# Exposure time that suppresses depth loading in a self-limited cycle

I treat HF modifying an alumina floor at the bottom of a cylindrical hole with inert walls. Depth loading means that one cycle removes less from this floor than from an open alumina surface exposed for the same time. I want the exposure time that holds this loss below a chosen fraction.

With $\theta$ the modified fraction of the floor and $u=1-\theta$ the uncovered fraction, the derivation gives

$$\ln\frac1u+\frac{3sL}{4d}(1-u)=\frac{sFt}{K}.$$

With the gas stored in the hole neglected, the second term on the left is the effect of the depth. It delays the modification by at most $3KL/(4dF)$.

## 1. Premises and conventions

All fluxes count molecules per unit area and unit time. The coordinate $z$ runs from the mouth at $z=0$ to the floor at $z=L$, and a flux toward the floor is positive.

1. **Geometry.** The hole is a circular cylinder of diameter $d$ and depth $L$. The reacting area is its flat floor, $\pi d^2/4$. The depth is constant during one exposure.
2. **Gas.** HF molecules collide with surfaces and not with each other inside the hole. Outside is a Maxwellian gas of constant temperature and density $n_0$. Its one-way flux onto a surface, and through the mouth into the hole, is $F=n_0\bar v/4$, where $\bar v$ is the mean speed.
3. **Walls.** The walls consume nothing. A molecule that strikes them leaves at once, at the gas temperature and with a direction drawn from the cosine law.
4. **Floor.** An HF molecule that strikes the floor reacts with probability $su$, where $s$ is the reaction probability on the fresh surface. Otherwise it is re-emitted by the cosine law. The reaction is irreversible, and $u$ is uniform over the floor. Full modification consumes $K$ molecules per unit area.
5. **Products.** Reaction products occupy no floor sites and do not change the walls. They do not collide with incoming HF either, so they drop out of the HF balance.
6. **Removal.** The removal step takes away a thickness $g\theta$, with the same $g$ on the floor and on the open surface. It leaves a fresh surface, so each exposure starts at $u=1$.

## 2. Transport along the hole

I first need the net flux that a gradient drives along the hole. Let $\varphi(z)$ be the flux striking the wall at $z$. By premise 3 it is also the flux leaving the wall there.

**One flight.** A molecule leaves a wall point at polar angle $\alpha$ from the hole axis. Let $\psi$ be the angle between its direction, projected on the cross-section, and the inward wall normal. The component of its unit direction vector along the normal is $\sin\alpha\cos\psi$. The cosine law therefore gives the probability

$$dP=\frac1\pi\,\sin^2\!\alpha\,\cos\psi\;d\alpha\,d\psi,\qquad 0<\alpha<\pi,\quad -\frac\pi2<\psi<\frac\pi2,$$

where one factor $\sin\alpha$ comes from the normal component and the other from the solid angle. The projected flight is a chord of the circle, of length $d\cos\psi$. The axial displacement is this chord times $\cot\alpha$:

$$\Delta z=d\cos\psi\cot\alpha .$$

Its mean square is

$$\langle\Delta z^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_0^\pi\cos^2\alpha\,d\alpha=\frac{d^2}{\pi}\cdot\frac43\cdot\frac\pi2=\frac{2d^2}{3}.$$

**Many flights.** The wall emits $e(z)=\pi d\,\varphi(z)$ molecules per unit length and time. I take $e$ linear around a chosen section, $e(x)=e_0+e'x$, with $x$ measured from that section. Molecules cross it downward from $-x$ if $\Delta z>x$, and upward from $+x$ if $\Delta z<-x$. The distribution of $\Delta z$ is symmetric, so the net number crossing per unit time is

$$\int_0^\infty\big[(e_0-e'x)-(e_0+e'x)\big]P(\Delta z>x)\,dx=-2e'\int_0^\infty x\,P(\Delta z>x)\,dx .$$

Integration by parts turns the last integral into half the contribution of positive $\Delta z$ to the mean square. By symmetry this is $\langle\Delta z^2\rangle/4$. The net number is therefore $-e'\langle\Delta z^2\rangle/2$. Division by the cross-section $\pi d^2/4$ gives the net flux

$$J=-\frac{1}{\pi d^2/4}\cdot\frac{\pi d}{2}\cdot\frac{2d^2}{3}\,\frac{d\varphi}{dz}=-\frac{4d}{3}\,\frac{d\varphi}{dz}. \tag{1}$$

With $\varphi=n\bar v/4$ this is Fick's law with the Knudsen diffusivity $D=d\bar v/3$. I adopt (1) as the local transport law over the whole length, up to both ends.

## 3. Conditions at the two ends

The law (1) contains the wall flux $\varphi$, while the reservoir and the floor fix one-way fluxes through a cross-section. I need the link between them.

I take the downward and the upward stream at each end section as isotropic, each over its own hemisphere. A stream of intensity $I$ per unit solid angle carries the flux $\pi I$ through the section. On a wall element at that section it covers half of the hemisphere seen by the element, and so delivers

$$I\int_{-\pi/2}^{\pi/2}\cos\psi\,d\psi\int_0^{\pi/2}\sin^2\!\alpha\,d\alpha=\frac{\pi I}{2}.$$

The wall flux is thus the mean of the two one-way fluxes.

**Mouth.** The downward flux is $F$. Since the net flux is $J$, the upward flux is $F-J$. Hence

$$\varphi(0)=F-\frac J2. \tag{2}$$

**Floor.** Let $\Phi$ be the flux striking the floor. The upward flux is $\Phi-J$, so

$$\varphi(L)=\Phi-\frac J2. \tag{3}$$

The net flux into the floor is what reacts:

$$J=su\,\Phi. \tag{4}$$

## 4. Flux that reaches the floor

I first let the gas in the hole follow the floor without storage. Section 8 bounds the error of this step. Without storage and with inert walls, $J$ is the same at every depth, and (1) makes $\varphi$ linear:

$$J=\frac{4d}{3L}\,[\varphi(0)-\varphi(L)].$$

When I insert (2) and (3), the two terms $J/2$ cancel:

$$J=\frac{4d}{3L}\,(F-\Phi). \tag{5}$$

Equating (4) and (5) and solving for $\Phi$ gives

$$\Phi=\frac{F}{1+bu},\qquad b=\frac{3sL}{4d}. \tag{6}$$

The number $b$ compares the resistance of the hole with that of the fresh floor. For $L=0$ the floor receives the full flux $F$, as an open surface must. As $u$ falls toward zero, $\Phi$ rises toward $F$ at any depth: a floor that consumes less HF draws a smaller net flux, and a smaller net flux needs a smaller drop along the hole.

## 5. Coverage against time

Each unit area of floor consumes $K\,d\theta$ molecules while the modified fraction grows by $d\theta$. With $d\theta=-du$ and (6),

$$-K\frac{du}{dt}=su\,\Phi=\frac{suF}{1+bu}.$$

I separate the variables:

$$\left(\frac1u+b\right)(-du)=\frac{sF}{K}\,dt .$$

The exposure starts at $t=0$ with $u=1$. Integration to $u$ at time $t$ gives

$$\boxed{\;\ln\frac1u+\frac{3sL}{4d}\,(1-u)=\frac{sFt}{K}\;} \tag{7}$$

The left side falls strictly as $u$ rises, so each time belongs to one value of $u$, and $u$ decreases with time. To solve for $u$ I write $\tau=sFt/K$ and exponentiate:

$$u\,e^{bu}=e^{\,b-\tau}.$$

Multiplication by $b$ brings this to the defining equation of the Lambert function $W$, on its principal branch because $bu>0$:

$$u(\tau)=\frac{W\!\left(b\,e^{\,b-\tau}\right)}{b}. \tag{8}$$

## 6. The depth adds a bounded delay

On an open surface $L=0$, and (7) reduces to $\ln(1/u)=sFt/K$. The floor reaches the same $u$ later by

$$\Delta t(u)=\frac{3KL}{4dF}\,(1-u)\;<\;\frac{3KL}{4dF}. \tag{9}$$

The probability $s$ has cancelled. A balance of doses shows why. I integrate (5) over time and use $\int J\,dt=K\theta$:

$$\int_0^t(F-\Phi)\,dt'=\frac{3L}{4d}\,K\theta. \tag{10}$$

The left side is the dose that the floor has missed compared with an open surface. It is fixed by the number of molecules that had to pass through the hole. This number cannot exceed $K$ per unit area, because the reaction is self-limited, and so the missed dose is bounded.

Equation (10) does not use the Langmuir form of the reaction probability. If $\theta$ is any strictly increasing function of the received dose $\int\Phi\,dt$, the floor and the open surface need equal received doses for equal $\theta$. The delay is then again $3KL\theta/(4dF)$.

The contrast is a floor that is renewed continuously, so that $u$ stays at 1. By (6) its consumption rate is $sF/(1+b)$, against $sF$ on the open surface. The difference in consumed molecules per unit area,

$$\frac{b}{1+b}\,sFt,$$

grows in proportion to time. A longer exposure does not reduce the relative loss in that case.

## 7. Exposure time for a chosen loading

By premise 6 the thickness removed per cycle is $g\theta$. I define the depth loading as the relative loss at the floor,

$$\ell=1-\frac{\theta}{\theta_{\rm o}}=\frac{u-u_{\rm o}}{1-u_{\rm o}},\qquad u_{\rm o}=e^{-\tau}, \tag{11}$$

where the index o marks the open surface after the same exposure.

**Short exposures.** At $\tau=0$ the modified fraction grows at the rate $d\theta/d\tau=1/(1+b)$ on the floor and at the rate 1 on the open surface. The loading therefore starts at $b/(1+b)$, the value for the continuously renewed floor.

**Long exposures.** From (11),

$$u-\ell=\frac{u(1-u_{\rm o})-(u-u_{\rm o})}{1-u_{\rm o}}=\frac{u_{\rm o}(1-u)}{1-u_{\rm o}}\ge0,$$

so $\ell\le u$. Equation (7) also gives $\ln(1/u)=\tau-b(1-u)\ge\tau-b$. Together,

$$\ell\le u\le e^{-(\tau-b)} .$$

Once $\tau$ exceeds $b$, this bound on the loading falls exponentially with further exposure.

**Choice of time.** Let $\varepsilon$ be the tolerated loading, with $0<\varepsilon<1$. Setting $u=\varepsilon$ in (7) gives

$$\boxed{\;t_\varepsilon=\frac{K}{sF}\,\ln\frac1\varepsilon+\frac{3KL}{4dF}\,(1-\varepsilon)\;} \tag{12}$$

For every $t\ge t_\varepsilon$ I have $u\le\varepsilon$ and hence $\ell\le\varepsilon$. The time $t_\varepsilon$ is sufficient for the tolerance. It also leaves at most the fraction $\varepsilon$ of the floor unmodified, which is the stronger of the two statements.

The first term of (12) is the time the open surface needs to reach $u=\varepsilon$. The second is the delay (9), proportional to the aspect ratio $L/d$. A larger $s$ shortens the first term and leaves the second unchanged. A larger $F$ shortens both in the same proportion, so the required dose $Ft_\varepsilon$ does not depend on the pressure.

**Many cycles.** Suppose the aspect ratio grows from cycle to cycle while the walls remain inert. Since $t_\varepsilon$ increases with $L/d$, I set the exposure by the largest aspect ratio. Each cycle then has $\ell\le\varepsilon$. The summed removal at the floor is at least $(1-\varepsilon)$ times that on the open surface, whatever the number of cycles.

## 8. Gas stored in the hole

Section 4 omitted the HF needed to fill the hole. I now keep it, starting from an empty hole, and use (1) to (4) at each instant. The local density is $n=4\varphi/\bar v$. Let $S(z)$ be the number of molecules, per unit cross-section, in the gas between $z$ and the floor at time $t$. Conservation gives

$$\int_0^t J(z,t')\,dt'=K\theta+S(z).$$

I integrate (1) over depth and time:

$$\int_0^t[\varphi(0)-\varphi(L)]\,dt'=\frac{3}{4d}\int_0^L[K\theta+S(z)]\,dz .$$

The end conditions (2) and (3) hold with the local values of $J$, which now differ by the stored gas. They turn this into

$$\int_0^t(F-\Phi)\,dt'=\frac{3L}{4d}K\theta+\frac{3}{4d}\int_0^L S\,dz+\frac{S(0)}{2}. \tag{13}$$

The first term on the right is (10), and the other two are the correction. By the maximum principle for diffusion, gas that enters an empty hole from the reservoir and meets inert walls and a consuming floor does not exceed the density $n_0=4F/\bar v$. Hence $S(z)\le(4F/\bar v)(L-z)$, and the correction is at most

$$\frac{3}{4d}\cdot\frac{4F}{\bar v}\cdot\frac{L^2}{2}+\frac{2FL}{\bar v}.$$

Equal coverage still means equal received dose. Division by $F$ therefore gives the extra time $\delta t$ that storage adds to (12):

$$0\le\delta t\le\frac{3L^2}{2d\bar v}+\frac{2L}{\bar v}. \tag{14}$$

## 9. Illustration: alumina floor at aspect ratio 50

I take a hole of diameter 100 nm and aspect ratio 50, so its depth is 5 µm. The HF pressure is 0.1 Pa, the temperature 500 K and the molecular mass 20.006 amu. The tolerated loading is $\varepsilon=$ 0.01.

Two floor parameters are assumed: a reaction probability $s=$ 0.1 on the fresh surface and a capacity $K=$ 2 × 10¹⁵ cm$^{-2}$. The times below are results of this model system.

**Premise of free flight.** With an assumed collision cross-section $\sigma=$ 0.5 nm², the hard-sphere mean free path $k_BT/(\sqrt2\,P\sigma)$ is 9.76 cm. This is more than ten thousand times the hole diameter, so collisions with the walls dominate inside the hole.

**Flux and resistance.** For a Maxwellian ideal gas, $F=P/\sqrt{2\pi mk_BT}=$ 2.63 × 10¹⁷ cm$^{-2}$ s$^{-1}$. The resistance ratio is $b=3sL/(4d)=$ 3.75.

**Exposure time.** The two terms of (12) are

- open-surface time: $(K/sF)\ln(1/\varepsilon)=$ 350 ms;
- delay from the depth: $(3KL/4dF)(1-\varepsilon)=$ 282 ms.

Their sum is $t_\varepsilon=$ 631 ms. The upper bound of the delay, $3KL/(4dF)$, is 285 ms. Filling the hole with gas adds at most 0.529 µs by (14), less than one ten-thousandth of the delay.

**Effect on the loading.** If I stop at the open-surface time, (8) gives an uncovered fraction of 0.200 on the floor, and (11) gives a depth loading of 0.192. If I expose for $t_\varepsilon$, the uncovered fraction is 0.01 and the loading is 0.00976, below the tolerance. The added 282 ms per cycle thus brings the loss at the floor within the chosen limit.

The exposure time $t$ is varied in the plot of the depth loading $\ell$ from (8) and (11), for aspect ratios of 25, 50 and 75; the diameter of 100 nm, the pressure of 0.1 Pa, the temperature of 500 K, $s=$ 0.1 and $K=$ 2 × 10¹⁵ cm$^{-2}$ are held fixed. A deeper hole keeps the loading high for longer, but each curve then falls steeply and passes below the tolerance. At the marked $t_\varepsilon$, the curve for aspect ratio 50 lies just below $\varepsilon$.

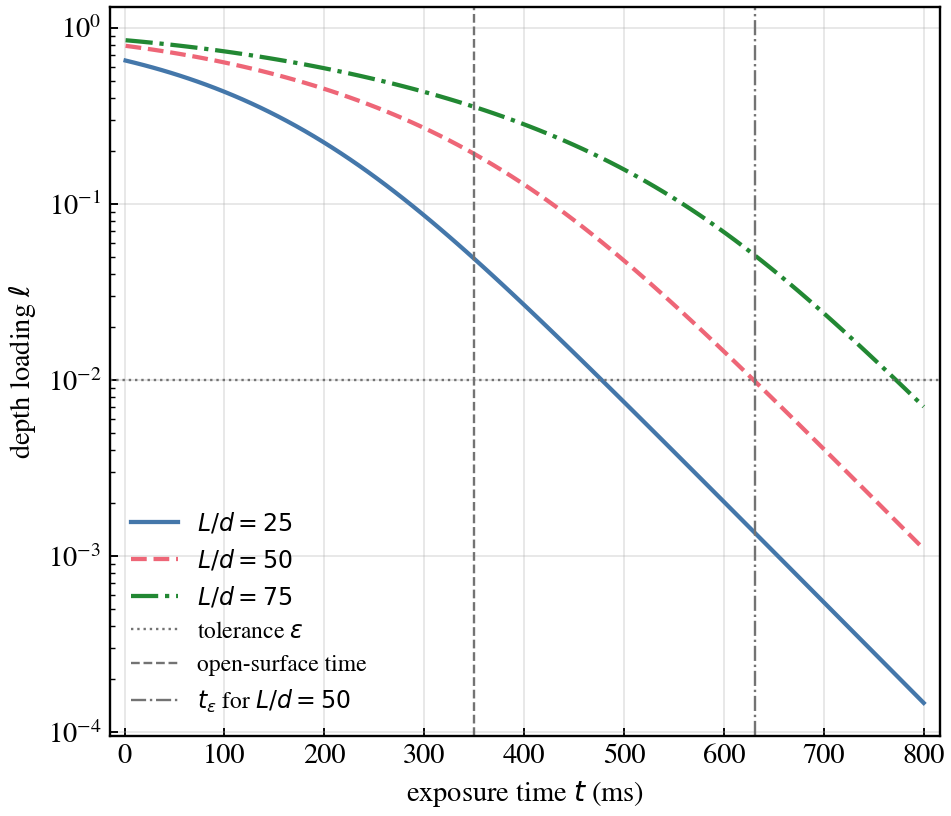

